# Forward voltage as a junction thermometer

At constant current, the voltage across an ideal non-degenerate p–n junction changes with temperature as

$$\frac{dV}{dT}=\frac{qV-E_g}{qT}+\frac1q\frac{dE_g}{dT}-\frac{3k}{q}.\qquad(1)$$

This page derives (1) and uses it to turn a difference between pulsed and dc voltage into a junction temperature.

## Conventions and premises

$V$ is the voltage across the junction itself, positive in forward bias. $q>0$ is the elementary charge, $k$ is Boltzmann's constant, and $E_g(T)$ is the band gap at the actual temperature $T$. The premises are:

1. The bands are parabolic with temperature-independent effective masses $m_n$ and $m_p$, and the carriers are non-degenerate.
2. The dopants are fully ionised, with densities $N_A$ and $N_D$, and injection is low.
3. The quasi-Fermi levels are flat across the space-charge region and separated there by $qV$. Recombination in that region is neglected.
4. Minority carriers move by diffusion in neutral regions much longer than their diffusion lengths. The diffusion coefficients $D_n, D_p$ and lifetimes $\tau_n,\tau_p$ do not depend on temperature.
5. The bias satisfies $e^{qV/kT}\gg1$, and the junction area is constant, so constant current means constant current density $J$.

## Step 1: the current at fixed temperature

By premises 1 and 3, the carrier product at the edges of the space-charge region is $np=n_i^2e^{qV/kT}$. On the p side the hole density stays at $N_A$ (premise 2), so the excess electron density at the edge is

$$\Delta n(0)=\frac{n_i^2}{N_A}\left(e^{qV/kT}-1\right).$$

In the neutral region, steady diffusion with recombination obeys $D_n\,\Delta n''=\Delta n/\tau_n$. The solution that decays away from the junction is $\Delta n(0)\,e^{-x/L_n}$ with $L_n=\sqrt{D_n\tau_n}$. The magnitude of the electron current density at the edge is therefore

$$J_n=\frac{qD_n\Delta n(0)}{L_n}=q\sqrt{\frac{D_n}{\tau_n}}\,\Delta n(0).$$

The same argument gives the hole current on the n side. Adding the two and dropping the 1 by premise 5,

$$J=q\,S\,n_i^2\,e^{qV/kT},\qquad S=\frac{1}{N_A}\sqrt{\frac{D_n}{\tau_n}}+\frac{1}{N_D}\sqrt{\frac{D_p}{\tau_p}}.$$

By premises 2 and 4, $S$ is independent of temperature.

## Step 2: the temperature dependence of the prefactor

For a parabolic conduction band, the density of states at energy $\varepsilon$ above the edge, including spin, is $4\pi(2m_n/h^2)^{3/2}\sqrt{\varepsilon}$. Weighting it with the Boltzmann factor gives the effective density of states:

$$N_c=4\pi\left(\frac{2m_n}{h^2}\right)^{3/2}\int_0^\infty\sqrt{\varepsilon}\,e^{-\varepsilon/kT}d\varepsilon=2\left(\frac{2\pi m_nkT}{h^2}\right)^{3/2}.$$

The valence band gives $N_v$ with $m_p$ in place of $m_n$. Since $n_i^2=N_cN_v\,e^{-E_g/kT}$ and $N_cN_v\propto T^3$, the current density becomes

$$J=H\,T^3\exp\!\left(\frac{qV-E_g(T)}{kT}\right),\qquad(2)$$

where $H$ collects all temperature-independent factors.

## Step 3: differentiate at constant current

Solving (2) for the voltage gives

$$qV=E_g(T)+kT\ln\frac{J}{HT^3}.$$

Now differentiate with $J$ fixed. The factor $T$ in front of the logarithm contributes the logarithm itself, and the $T^{-3}$ inside it contributes $-3k$:

$$q\frac{dV}{dT}=\frac{dE_g}{dT}+k\ln\frac{J}{HT^3}-3k.$$

By (2), the logarithm equals $(qV-E_g)/kT$. Substituting it and dividing by $q$ gives (1).

All three terms are negative when $qV<E_g$ and the gap shrinks on heating. The voltage then falls as the junction warms.

Two consequences follow from the last equation:

- **The slope depends on current.** Each decade of current adds $(k/q)\ln10$, which is 0.198 mV/K, to $dV/dT$. A slope calibrated at one current must therefore be corrected before it is used at another.
- **The number 3 comes from $N_cN_v\propto T^3$ with $S$ independent of temperature.** If $S$ instead varies as $T^r$, then $T^3$ in (2) becomes $T^{3+r}$ and the last term of (1) becomes $-(3+r)k/q$.

## Step 4: how constant the slope is

Differentiating once more at constant current gives

$$\frac{d^2V}{dT^2}=\frac1q\frac{d^2E_g}{dT^2}-\frac{3k}{qT}.$$

From here on, take the gap to be linear over the temperature range used: $E_g(T)=E_g(T_0)-s\,(T-T_0)$ with $s>0$. The first term then vanishes. Integrating from a reference temperature $T_0$, where the slope is $K_0$, gives

$$\frac{dV}{dT}=K_0-\frac{3k}{q}\ln\frac{T}{T_0}.$$

The slope changes only through this logarithm. If $K_0<0$, it stays negative for all $T>T_0$ in the range, so each voltage below $V(T_0)$ that is reached there corresponds to one temperature.

Integrating again, with $\Delta T=T-T_0$ and $y=T/T_0$,

$$V(T)-V(T_0)=K_0\,\Delta T-\frac{3kT_0}{q}\,g(y),\qquad g(y)=y\ln y-y+1.\qquad(3)$$

The function $g$ can be bounded by writing it as

$$g(y)=\int_1^y\frac{y-u}{u}\,du.$$

For $y>1$ the factor $1/u$ is positive and at most 1, so $0<g(y)<(y-1)^2/2$.

## Step 5: from voltage shift to temperature

Let the diode have a series resistance $R_s$ that is independent of temperature. The terminal voltage at current $I$ is $V+IR_s$. Make two measurements at the same current, with the stage held at $T_0$:

- **Pulsed:** the pulses are short and rare enough that the junction stays at $T_0$. The reading is $V_{\rm p}=V(T_0)+IR_s$.
- **Dc:** the junction settles at a uniform temperature $T_j>T_0$. The reading is $V_{\rm dc}=V(T_j)+IR_s$.

The resistive part cancels in the difference:

$$V_{\rm dc}-V_{\rm p}=V(T_j)-V(T_0).$$

It does not cancel in (1), where $V=V_{\rm p}-IR_s$ must be inserted.

Keeping the linear term of (3) gives the working formula

$$T_j-T_0\approx\Delta T_{\rm lin}=\frac{V_{\rm dc}-V_{\rm p}}{K_0}.\qquad(4)$$

Dividing (3) by the negative $K_0$ shows that (4) overestimates the rise by $3kT_0\,g/(q|K_0|)$. With the bound on $g$, and because the true rise is smaller than $\Delta T_{\rm lin}$,

$$0<\Delta T_{\rm lin}-(T_j-T_0)<\frac{3k\,\Delta T_{\rm lin}^2}{2q|K_0|T_0}.\qquad(5)$$

## Illustration: an InGaAsP diode at 1300 nm

Consider a model InGaAsP homojunction that obeys the premises above. Its gap at the stage temperature $T_0$ = 300 K is assumed equal to the photon energy $hc/\lambda$ at the vacuum wavelength $\lambda$ = 1300 nm, which gives $E_g$ = 0.954 eV. The gap is assumed to shrink at $s$ = 0.35 meV/K, and the series resistance is assumed to be 1 Ω.

The exercise supplies these readings at 100 mA: $V_{\rm p}$ = 0.850 V and $V_{\rm dc}$ = 0.824 V.

**Junction voltage.** Subtracting $IR_s$ from the pulsed reading leaves $V(T_0)$ = 0.750 V. Here $e^{-qV/kT_0}$ is 2.5 × 10⁻¹³, so premise 5 holds.

**Slope.** The three terms of (1) are:

| Term | Value (mV/K) |
|---|---|
| $(qV-E_g)/(qT_0)$ | −0.679 |
| $(1/q)\,dE_g/dT$ | −0.350 |
| $-3k/q$ | −0.259 |
| Sum, $K_0$ | −1.29 |

**Temperature.** The voltage shift is −26.0 mV, and (4) gives a rise of 20.19 K. By (5), this exceeds the true rise by less than 0.14 K. Solving (2) numerically at equal current gives a rise of 20.06 K, which respects the bound. Between $T_0$ and $T_j$ the magnitude of the slope grows by 1.3 %.

The junction of the model diode therefore runs at $T_j$ = 320.1 K under dc drive.

Step 5 keeps only the linear term of (3); the resulting overestimate is plotted against the true rise, together with the bound (5), for the model diode with $T_0$ = 300 K and $K_0$ = −1.29 mV/K held fixed. The overestimate grows faster than in proportion to the rise and stays below the bound. At the rise found here, marked by the vertical line, it is 0.13 K.

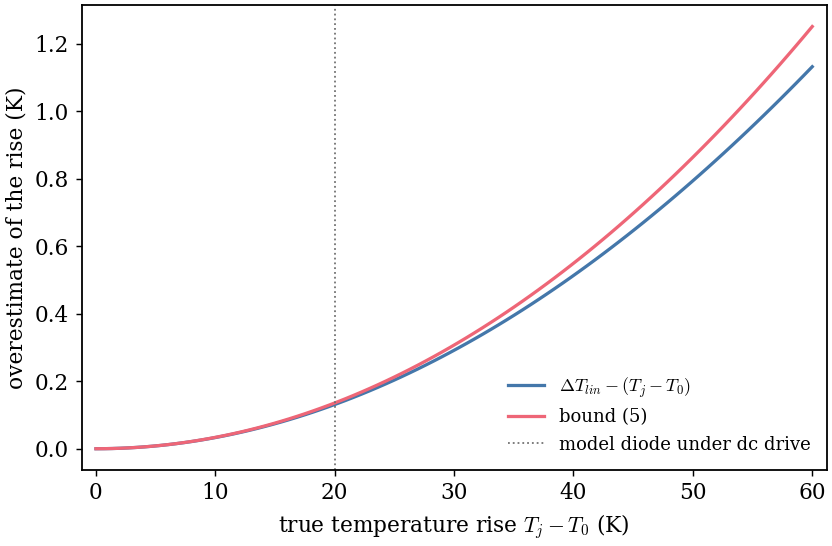

